\section*{Condensing a silicon-germanium film on buried oxide}

\textbf{Lecturer.} Here is the problem. A Si$_{0.95}$Ge$_{0.05}$ film of thickness $H_i=200$~nm lies on buried oxide. Its top surface is bare at the start. Oxidation consumes silicon until the mean germanium fraction of the film has risen from $x_i=0.05$ to $x_f=0.30$. Fractions count atoms: $x$ is the number of Ge atoms divided by the number of all atoms in the film. Find
\begin{enumerate}
\item the final film thickness $H_f$;
\item the thickness $X$ of the oxide grown on top, and the rise of the outer surface;
\item the range of $X$ in which to stop if $x_f$ may miss its target by 1 percentage point either way;
\item the film and oxide thicknesses at which the film becomes pure germanium.
\end{enumerate}

\textbf{Student.} That can't be all the data. You haven't told me how dense anything is.

\textbf{Lecturer.} Then take a model film with an assumed density of $n=50$ atoms per nm$^3$, and a model oxide with an assumed density of $n_{\mathrm{ox}}=22$ SiO$_2$ units per nm$^3$. The premises are these:
\begin{itemize}
\item Silicon and germanium atoms take up equal volumes in the film, so $n$ does not depend on $x$.
\item Oxygen turns silicon into SiO$_2$ and leaves germanium unoxidised. All the new oxide stays on top of the film.
\item No germanium leaves the film, and silicon leaves it by oxidation alone.
\item The layers are dense and flat, and they keep their lateral area.
\end{itemize}

\textbf{Student.} And the temperature? The time? Surely a furnace problem needs those.

\textbf{Lecturer.} Let's see whether they enter. Count the germanium atoms under one unit of area, before and after.

\textbf{Student.} Before, $n x_i H_i$. After, $n x_f H_f$. None is lost, so they are equal, and $n$ cancels:
\begin{equation}
x_f H_f = x_i H_i .
\label{ge}
\end{equation}

\textbf{Lecturer.} So the first answer is
\begin{equation}
H_f=\frac{x_i H_i}{x_f}=\frac{0.05\times 200\ \mathrm{nm}}{0.30}=33.3\ \mathrm{nm}.
\end{equation}
Neither time nor temperature appeared, because the count compares two states of the film and not the route between them.

\textbf{Student.} I'm not convinced about the route. Suppose I follow the process in small steps.

\textbf{Lecturer.} Do that. In each step the product $xH$ keeps its value, so $x\,dH+H\,dx=0$. Divide by $xH$ and integrate from the first state to the last:
\begin{equation}
\int_{x_i}^{x_f}\frac{dx}{x}=-\int_{H_i}^{H_f}\frac{dH}{H}
\quad\Longrightarrow\quad
\ln\frac{x_f}{x_i}=\ln\frac{H_i}{H_f}.
\end{equation}
That is equation (\ref{ge}) again, however the steps are spread over time.

\textbf{Student.} Fine. Now the oxide. The film gets thinner by $H_i-H_f=167$~nm. But the film I started with was only 95\% silicon. So the silicon that was oxidised should be $n(1-x_i)(H_i-H_f)$ per unit area. Right?

\textbf{Lecturer.} That would be the silicon in a slab cut off the original film. A slab that is cut off takes its germanium with it. Does that happen here?

\textbf{Student.} No, the germanium stays. But why should that change the amount of silicon?

\textbf{Lecturer.} Count the silicon as you counted the germanium. The amount lost per unit area is
\begin{equation}
n(1-x_i)H_i-n(1-x_f)H_f
= n(H_i-H_f)-n(x_iH_i-x_fH_f)
= n(H_i-H_f).
\label{si}
\end{equation}
The second bracket vanishes by equation (\ref{ge}).

\textbf{Student.} So there is no factor $1-x_i$ at all. Put numbers in, please. I want to see where my atoms went.

\textbf{Lecturer.} The film starts with 9500 silicon atoms per nm$^2$ and ends with 1167. It has lost 8333 per nm$^2$. Your slab holds 7917. The difference is 417 per nm$^2$, which is the number of germanium atoms in your slab, $n x_i(H_i-H_f)$.

\textbf{Student.} And those atoms moved down into the film that remained.

\textbf{Lecturer.} Yes. The remaining film gained $n(x_f-x_i)H_f$ germanium atoms per unit area compared with the same thickness of original film. By equation (\ref{ge}) this equals $n x_i(H_i-H_f)$. At fixed $n$, each of them takes the place of one silicon atom, and that silicon atom has gone into the oxide. Those are the ones you missed.

\textbf{Student.} All right, I give up the factor. Each lost silicon atom makes one SiO$_2$ unit, so I can balance the oxide against equation (\ref{si}):
\begin{equation}
n_{\mathrm{ox}}X=n(H_i-H_f).
\end{equation}

\textbf{Lecturer.} Define $r=n/n_{\mathrm{ox}}$, the thickness of oxide grown per unit of film thickness lost. Then
\begin{equation}
X=r(H_i-H_f)=rH_i\left(1-\frac{x_i}{x_f}\right).
\label{ox}
\end{equation}
With the assumed densities,
\begin{equation}
r=\frac{50\ \mathrm{nm}^{-3}}{22\ \mathrm{nm}^{-3}}=2.27,
\qquad
X=2.27\times 167\ \mathrm{nm}=379\ \mathrm{nm}.
\end{equation}
The value of $X$ belongs to this model, since it rests on the assumed $r$. The value of $H_f$ does not contain $r$.

\textbf{Student.} The outer surface can't rise by the full $X$, though. The film under it has shrunk.

\textbf{Lecturer.} Measure heights from the top of the buried oxide. The outer surface starts at $H_i$ and ends at $H_f+X$. Its rise is
\begin{equation}
H_f+X-H_i=(r-1)(H_i-H_f)=212\ \mathrm{nm}.
\end{equation}

\textbf{Student.} Now I have a real objection. Oxidation takes silicon from the top of the film. Germanium is left behind there, and it needs time to spread downwards. So the film isn't uniform, and there is no single $x_f$.

\textbf{Lecturer.} Go back to the count. Let $z$ be the depth below the upper oxide and $x(z)$ the local fraction. The germanium per unit area is
\begin{equation}
n\int_0^{H_f}x(z)\,dz=n\,\bar{x}\,H_f,
\qquad
\bar{x}=\frac{1}{H_f}\int_0^{H_f}x(z)\,dz .
\end{equation}
What stands in equation (\ref{ge}) is the mean $\bar{x}$, and the problem sets that mean to $x_f$.

\textbf{Student.} Show me a profile that isn't flat.

\textbf{Lecturer.} Take a straight line,
\begin{equation}
x(z)=x_f+g\left(1-\frac{2z}{H_f}\right),
\end{equation}
with an assumed $g=0.10$. The fraction falls from 40\% under the oxide to 20\% at the buried oxide. The term with $g$ integrates to zero, so the mean is still 30\%. Both $H_f$ and $X$ are the same as for the flat profile.

\textbf{Student.} Then the balance can't tell me the fraction right under the oxide.

\textbf{Lecturer.} Correct. The flat and the sloping profile have equal means and different top values, so the mean does not fix the top value.

\textbf{Student.} On to the stopping range. I'd say composition follows oxide thickness in proportion. Half the oxide, half the way from 5\% to 30\%, which is 17.5\%.

\textbf{Lecturer.} Test that. Let $x$ be the mean fraction when the oxide has thickness $X$, and solve equation (\ref{ox}) for it:
\begin{equation}
x(X)=\frac{x_i}{1-X/(rH_i)} .
\label{inv}
\end{equation}
At half the final oxide thickness, 189 nm, this gives 8.57\%.

\textbf{Student.} That's well short of my value. So most of the enrichment comes in the second half?

\textbf{Lecturer.} Yes, and the derivative of equation (\ref{inv}) says why:
\begin{equation}
\frac{dx}{dX}=\frac{x^2}{r\,x_iH_i}.
\end{equation}
The slope grows as the square of the fraction already reached. At the start it is 0.0110 percentage points per nm of oxide. At the target it is 0.396, larger by the factor $(x_f/x_i)^2=36$.

Between the start and the target, the mean fraction runs below the straight line of your proportional guess, and it climbs ever more steeply as the oxide thickens. The curve is equation (\ref{inv}) for $x_i=0.05$, $H_i=200$ nm and the assumed densities, with $r=2.27$; your line is drawn to meet it at the target $x_f=0.30$. The vertical lines mark half the final oxide thickness and the full value.

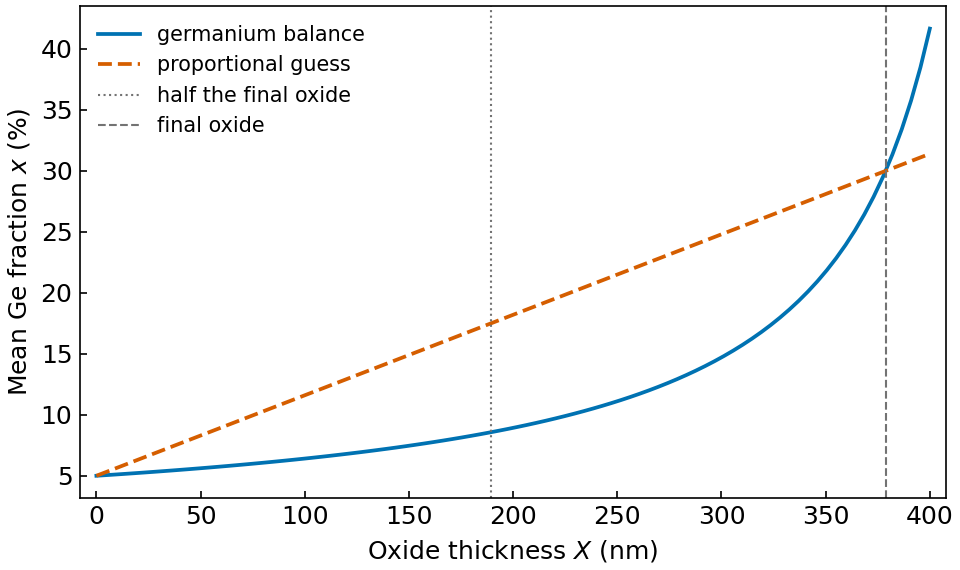

\textbf{Student.} Then I multiply the tolerance by the inverse slope and I'm done?

\textbf{Lecturer.} You would get a linear estimate. Equation (\ref{ox}) gives the two limits directly, so use it:
\begin{equation}
X(0.29)=376.2\ \mathrm{nm},
\qquad
X(0.31)=381.2\ \mathrm{nm}.
\end{equation}
Stop while the oxide thickness lies between these values. The range is 5.1 nm wide.

\textbf{Student.} And if I don't stop? Does the film shrink to nothing?

\textbf{Lecturer.} Let the premises answer. What is the largest value that $x$ can have?

\textbf{Student.} One. Then there's no silicon left, and with germanium unoxidised nothing more can grow. Equation (\ref{ge}) with $x_f=1$ gives the last thickness:
\begin{equation}
H_{\mathrm{Ge}}=x_iH_i=0.05\times 200\ \mathrm{nm}=10\ \mathrm{nm}.
\end{equation}

\textbf{Lecturer.} And the oxide above it is
\begin{equation}
X_{\mathrm{Ge}}=rH_i(1-x_i)=432\ \mathrm{nm}.
\end{equation}

\textbf{Student.} Here the factor $1-x_i$ is back! You told me that it was wrong.

\textbf{Lecturer.} It was wrong as a factor on $H_i-H_f$. Here it multiplies $H_i$, and $n(1-x_i)H_i$ is all the silicon that the film ever had. At this end point all of it has been oxidised. The two forms agree, since $H_i-H_{\mathrm{Ge}}=H_i(1-x_i)$.

\textbf{Student.} So going from 30\% to pure germanium takes another 53.0 nm of oxide, after 379 nm to get to 30\%. I'd have guessed the other way round.

\textbf{Lecturer.} The slope formula covers that too: $x$ climbs faster per nm of oxide the larger it is. Now collect the answers.

\textbf{Student.} For the model film and oxide:
\begin{enumerate}
\item $H_f=33.3$~nm.
\item $X=379$~nm, and the outer surface rises by 212~nm.
\item Stop between $X=376.2$~nm and $X=381.2$~nm.
\item Pure germanium is reached at a film thickness of 10~nm under 432~nm of oxide.
\end{enumerate}